# Two waits in series

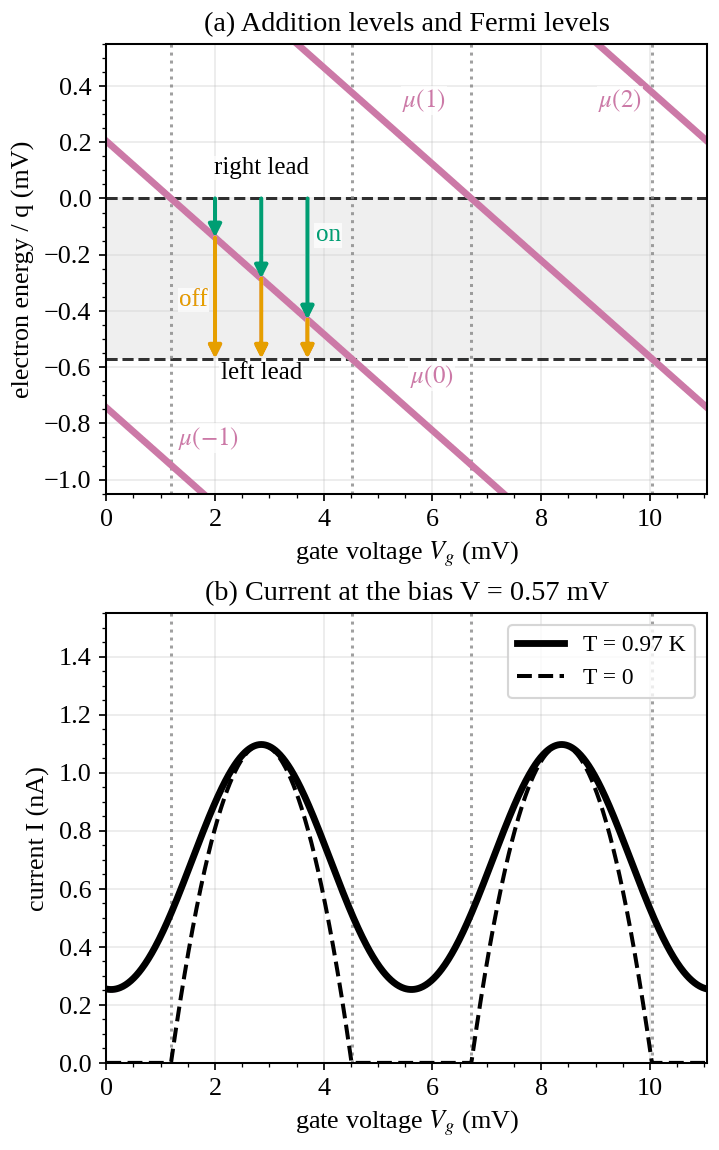

A small metal island exchanges electrons with two leads through tunnel junctions, each of resistance $R = 130$ kΩ. A bias $V = 0.57$ mV separates the Fermi levels of the leads, and a gate shifts the island's levels. In panel (a), the pink line $\mu(0)$ is the energy, divided by the elementary charge $q$, needed to add one electron to the neutral island. The curves in panel (b) come from a rate model in which electrons jump one at a time.

Follow one electron down a pair of arrows. It enters from the right lead, gaining the green drop $a$, and leaves to the left lead, gaining the orange drop $b$. At zero temperature a jump happens at a rate proportional to the energy it gains, so the mean waits are $qR/a$ and $qR/b$. The next electron cannot enter until the first has left. The waits therefore add, and each full cycle carries one charge:

$$I=\frac{q}{qR/a+qR/b}=\frac{ab}{R(a+b)}=\frac{ab}{RV}.$$

The last step uses what each pair of arrows shows: together they always span the grey band. The gate leaves the total drop alone and changes only how it is shared.

Take the leftmost pair, with $a\approx0.14$ mV and $b\approx0.43$ mV. The formula gives

$$I\approx\frac{0.14\times0.43}{0.57\times130}\ \text{µA}\approx0.81\ \text{nA},$$

which can be checked on the dashed curve directly below. In the rightmost pair the two lengths have changed places. Their product is the same, and so is the current: a slow entry costs as much as a slow exit.

For a fixed sum, the product $ab$ is largest when the arrows are equal. The middle pair marks that gate voltage, and the dashed arch peaks beneath it at $V/(4R)\approx1.1$ nA. Two ordinary resistors $R$ in series would pass $V/(2R)$, twice as much. Each junction here is also driven by $V/2$, but it can pass an electron in the forward direction only half the time: the entrance works when the island is empty, the exit when it is occupied.

At a dotted line one arrow has shrunk to nothing. Its wait becomes infinite, and the dashed current stops, however long the other arrow is. The solid curve, at 0.97 K, does not stop there. Thermal energy lets a jump with no energy gain proceed at the rate that a drop of $k_BT/q\approx0.08$ mV would give at zero temperature, where $k_B$ is Boltzmann's constant and $T$ the temperature. Between the arches, the dashed current is exactly zero because the model leaves out cotunnelling, in which two jumps occur as a single quantum process.

Timing: the run behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
